# From torque to spin rotation: the Thomas-BMT precession vector

**Conventions.** SI units are used. A particle has charge $q$ (with its sign), mass $m$, velocity $\mathbf v=c\boldsymbol\beta$ and $\gamma=1/\sqrt{1-\beta^2}$. The vector $\mathbf s$ is its spin, or the expectation value of its spin, in the rest frame reached from the laboratory by a boost without rotation. The magnetic moment in that frame is

$$\boldsymbol\mu=\frac{gq}{2m}\,\mathbf s,\qquad a=\frac g2-1 .$$

With this sign convention $g$ is positive for the electron, for which $q=-e$. The fields $\mathbf E$ and $\mathbf B$, and the time $t$, are laboratory quantities.

**Premises.** The fields are uniform across the particle's wave packet. The orbit follows the Lorentz force alone, so forces from field gradients acting on the moment and radiation reaction are left out. The particle has no electric dipole moment.

The goal is a vector $\boldsymbol\Omega$ with $d\mathbf s/dt=\boldsymbol\Omega\times\mathbf s$. It has two parts: the magnetic torque, and a rotation caused by the changing boost.

## Problem 1: The torque, written in laboratory quantities

Find the precession vector $\boldsymbol\Omega_L$ that the magnetic torque alone produces, per unit of laboratory time.

**Solution.** In the inertial frame that moves with the particle at one instant, the torque equation is

$$\frac{d\mathbf s}{d\tau}=\boldsymbol\mu\times\mathbf B'=-\frac{gq}{2m}\,\mathbf B'\times\mathbf s ,$$

where $\tau$ is proper time and $\mathbf B'$ is the magnetic field in that frame.

The Lorentz transformation leaves the component of $\mathbf B$ along $\boldsymbol\beta$ unchanged and turns the perpendicular part into $\gamma(\mathbf B-\boldsymbol\beta\times\mathbf E/c)_\perp$. Since $\boldsymbol\beta\times\mathbf E$ is perpendicular to $\boldsymbol\beta$, both statements combine to

$$\mathbf B'=\gamma\left(\mathbf B-\frac{\boldsymbol\beta\times\mathbf E}{c}\right)-(\gamma-1)\frac{\boldsymbol\beta(\boldsymbol\beta\cdot\mathbf B)}{\beta^2}.$$

From $\beta^2=(\gamma^2-1)/\gamma^2$ follows $(\gamma-1)/\beta^2=\gamma^2/(\gamma+1)$. With $dt=\gamma\,d\tau$ and $g/2=1+a$, the torque part is

$$\boldsymbol\Omega_L=-\frac{gq}{2m\gamma}\mathbf B'=-\frac qm(1+a)\left[\mathbf B-\frac{\gamma}{\gamma+1}\boldsymbol\beta(\boldsymbol\beta\cdot\mathbf B)-\frac{\boldsymbol\beta\times\mathbf E}{c}\right].$$

## Problem 2: The rotation hidden in two boosts

During $dt$ the velocity changes from $\boldsymbol\beta$ to $\boldsymbol\beta+\delta\boldsymbol\beta$. The rest frames before and after are each reached from the laboratory by a boost without rotation. Show that the second is nevertheless rotated relative to the first, and find the resulting precession vector $\boldsymbol\Omega_T$.

**Solution.** Let $\Lambda(\boldsymbol\beta)$ convert laboratory components into rest-frame components. The step from the old rest frame to the new one is

$$P=\Lambda(\boldsymbol\beta+\delta\boldsymbol\beta)\,\Lambda(-\boldsymbol\beta).$$

If $\delta\boldsymbol\beta$ is parallel to $\boldsymbol\beta$, both boosts share one axis, and $P$ is a boost along it without rotation. To first order, parallel and perpendicular changes add, so the perpendicular change remains to be examined.

Choose $\boldsymbol\beta=(\beta,0,0)$ and $\delta\boldsymbol\beta=(0,\varepsilon,0)$, and set $\kappa=\gamma^2/(\gamma+1)$. The factor $\gamma$ does not change to first order in $\varepsilon$. In the coordinates $(ct,x,y)$,

$$P=\begin{pmatrix}\gamma&-\gamma\beta&-\gamma\varepsilon\\-\gamma\beta&\gamma&\kappa\beta\varepsilon\\-\gamma\varepsilon&\kappa\beta\varepsilon&1\end{pmatrix}\begin{pmatrix}\gamma&\gamma\beta&0\\\gamma\beta&\gamma&0\\0&0&1\end{pmatrix}=\begin{pmatrix}1&0&-\gamma\varepsilon\\0&1&\kappa\beta\varepsilon\\-\gamma\varepsilon&-\kappa\beta\varepsilon&1\end{pmatrix}.$$

The lower-left entry uses $\kappa\beta^2=\gamma-1$, which gives $-\gamma^2\varepsilon+\gamma(\gamma-1)\varepsilon=-\gamma\varepsilon$. The entry beside it is $\beta\varepsilon(-\gamma^2+\gamma\kappa)=-\kappa\beta\varepsilon$.

The symmetric entries $-\gamma\varepsilon$ describe a small boost along $y$. The antisymmetric entries $\pm\kappa\beta\varepsilon$ describe a rotation in the $xy$ plane.

In the old rest frame the spin four-vector starts as $(0,\mathbf s)$. The torque changes its spatial part by the amount found in Problem 1. Its time component can grow to first order in $dt$, but the small boost multiplies it by another first-order factor, so it does not contribute to $d\mathbf s$. The rotation adds

$$\delta s_x=\kappa\beta\varepsilon\,s_y,\qquad \delta s_y=-\kappa\beta\varepsilon\,s_x .$$

Because $\boldsymbol\beta\times\delta\boldsymbol\beta=\beta\varepsilon\,\hat{\mathbf z}$, this is $\delta\mathbf s=-\kappa(\boldsymbol\beta\times\delta\boldsymbol\beta)\times\mathbf s$. Division by $dt$ gives the Thomas precession

$$\boldsymbol\Omega_T=-\frac{\gamma^2}{\gamma+1}\,\boldsymbol\beta\times\frac{d\boldsymbol\beta}{dt}.$$

## Problem 3: Thomas precession in given fields

Express $\boldsymbol\Omega_T$ through $\mathbf E$ and $\mathbf B$.

**Solution.** The momentum and energy equations are

$$mc\frac{d(\gamma\boldsymbol\beta)}{dt}=q(\mathbf E+c\boldsymbol\beta\times\mathbf B),\qquad mc\frac{d\gamma}{dt}=q\,\boldsymbol\beta\cdot\mathbf E .$$

Expanding the first derivative and inserting the second equation yields

$$\frac{d\boldsymbol\beta}{dt}=\frac{q}{\gamma mc}\left[\mathbf E+c\boldsymbol\beta\times\mathbf B-\boldsymbol\beta(\boldsymbol\beta\cdot\mathbf E)\right].$$

In the cross product with $\boldsymbol\beta$ the last term vanishes. The identity $\boldsymbol\beta\times(\boldsymbol\beta\times\mathbf B)=\boldsymbol\beta(\boldsymbol\beta\cdot\mathbf B)-\beta^2\mathbf B$ then gives

$$\boldsymbol\Omega_T=-\frac qm\,\frac{\gamma}{\gamma+1}\left[\frac{\boldsymbol\beta\times\mathbf E}{c}+\boldsymbol\beta(\boldsymbol\beta\cdot\mathbf B)-\beta^2\mathbf B\right].$$

The coefficient of $\mathbf B$ simplifies through $\gamma\beta^2/(\gamma+1)=1-1/\gamma$.

## Problem 4: The complete precession vector

Add the two parts.

**Solution.** Inside the common factor $-q/m$, the coefficients add as follows.

| Term | Torque | Thomas | Sum |
|---|---|---|---|
| $\mathbf B$ | $1+a$ | $-1+1/\gamma$ | $a+1/\gamma$ |
| $\boldsymbol\beta(\boldsymbol\beta\cdot\mathbf B)$ | $-(1+a)\gamma/(\gamma+1)$ | $\gamma/(\gamma+1)$ | $-a\gamma/(\gamma+1)$ |
| $\boldsymbol\beta\times\mathbf E/c$ | $-(1+a)$ | $\gamma/(\gamma+1)$ | $-a-1/(\gamma+1)$ |

The result is the Thomas-BMT equation for the rest-frame spin:

$$\boxed{\frac{d\mathbf s}{dt}=\boldsymbol\Omega\times\mathbf s,\quad \boldsymbol\Omega=-\frac qm\left[\left(a+\frac1\gamma\right)\mathbf B-\frac{a\gamma}{\gamma+1}(\boldsymbol\beta\cdot\mathbf B)\boldsymbol\beta-\left(a+\frac1{\gamma+1}\right)\frac{\boldsymbol\beta\times\mathbf E}{c}\right]}$$

Since $d\mathbf s/dt$ is perpendicular to $\mathbf s$, the length of the spin vector is constant.

## Problem 5: Field along the beam and across it

Set $\mathbf E=0$. Find $\boldsymbol\Omega$ for $\mathbf B$ parallel to the velocity and for $\mathbf B$ perpendicular to it. Compare the second case with the rotation of the velocity.

**Solution.** For a parallel field, $(\boldsymbol\beta\cdot\mathbf B)\boldsymbol\beta=\beta^2\mathbf B$. The coefficient becomes

$$a+\frac1\gamma-\frac{a\gamma\beta^2}{\gamma+1}=a+\frac1\gamma-a\left(1-\frac1\gamma\right)=\frac{1+a}{\gamma}.$$

For a perpendicular field the second term vanishes. Hence

$$\boldsymbol\Omega_\parallel=-\frac qm\,\frac{1+a}{\gamma}\,\mathbf B,\qquad \boldsymbol\Omega_\perp=-\frac qm\left(a+\frac1\gamma\right)\mathbf B .$$

With $\mathbf E=0$, the equation of Problem 3 reads $d\boldsymbol\beta/dt=\boldsymbol\Omega_c\times\boldsymbol\beta$ with $\boldsymbol\Omega_c=-q\mathbf B/(\gamma m)$. In a perpendicular field the spin therefore gains on the velocity at the rate

$$\boldsymbol\Omega_\perp-\boldsymbol\Omega_c=-\frac qm\,a\,\mathbf B .$$

For $a=0$ spin and velocity turn together, and the angle between them stays fixed.

## Problem 6: A polarised electron beam in a solenoid lens

Electrons of kinetic energy $T=$ 100 keV travel in vacuum along the axis of a solenoid lens, in the direction $+z$. The field on the axis points along $+z$, and its integral over the whole axis is $\int B_z\,dz=$ 0.01 T m. There is no electric field.

1. Find the angle through which the lens rotates the spin.
2. Find the final direction of a spin that enters along $+x$.
3. Find the ampere-turns of the lens, and the ampere-turns that would give a quarter turn.

**Solution.**

**Step 1: Rotation angle.** On the axis of a rotationally symmetric lens the field has no transverse component. The Lorentz force vanishes there, so velocity and $\gamma$ are constant. The precession axis is $z$ throughout, and the rates along the path add as plain angles. With $dt=dz/v$, $q=-e$ and $p=\gamma mv$,

$$\theta=\int\Omega_\parallel\,\frac{dz}{v}=\frac{e(1+a)}{p}\int B_z\,dz,\qquad p=\frac{\sqrt{T^2+2Tmc^2}}{c}.$$

The angle depends on the integral of the field and not on its profile. The positive sign means a right-handed rotation about $+z$.

The inputs and results are:

| Quantity | Value |
|---|---|
| $\gamma=1+T/(mc^2)$ | 1.196 |
| $v/c$ | 0.5482 |
| $a$ | 0.001160 |
| $p/e$ | 0.001117 T m |
| $\theta$ | 8.960 rad |
| $\theta$ in degrees | 513.4° |

The spin makes one full turn and a further 153.4°.

Replacing $p$ by the nonrelativistic $\sqrt{2mT}$ would multiply the angle by $\sqrt{1+T/(2mc^2)}=$ 1.048. That is an error of 24.5° in the rotation angle.

The gap between the nonrelativistic and the relativistic rotation angle widens as the kinetic energy rises, although both angles fall. The curves show the two angles against $T$ for a fixed field integral of 0.01 T m, and the vertical line marks the given beam energy.

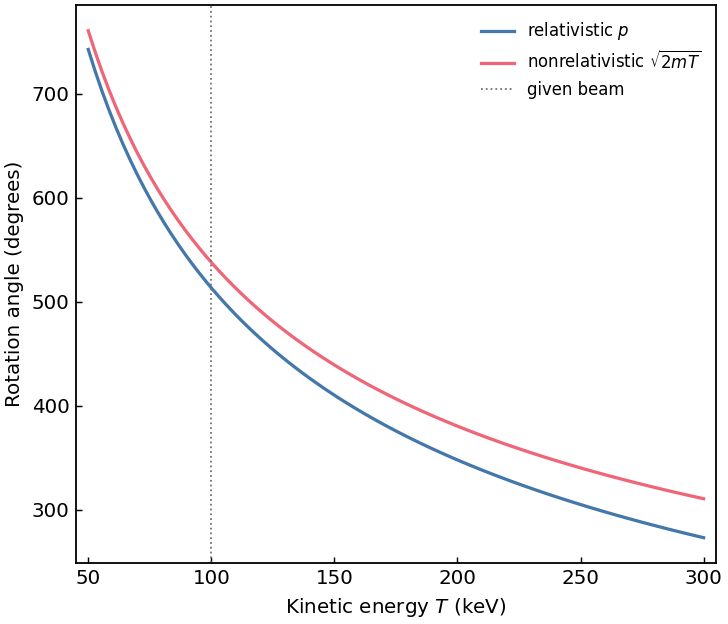

**Step 2: Final direction.** A unit spin vector that enters along $+x$ leaves as $(\cos\theta,\sin\theta,0)$:

- $s_x=$ −0.894
- $s_y=$ 0.448
- $s_z=0$

A spin that enters along $z$ is parallel to $\boldsymbol\Omega$ and leaves unchanged. For a beam on the axis with a single energy, every spin undergoes the same rotation. The polarisation vector, which is the average of the unit spin vectors, rotates by $\theta$ too and keeps its length.

**Step 3: Coil setting.** Apply Ampère's law to the axis, closed by a return path so distant that it contributes nothing. On the axis $B_z=\mu_0H_z$, so a coil of $N$ turns with current $I$ satisfies

$$NI=\frac{1}{\mu_0}\int B_z\,dz .$$

The given lens needs 7958 ampere-turns. A quarter turn, $\theta=\pi/2$, requires

$$\int B_z\,dz=\frac{\pi p}{2e(1+a)},$$

which is 0.001753 T m, or 1395 ampere-turns. This setting turns a spin from $+x$ to $+y$.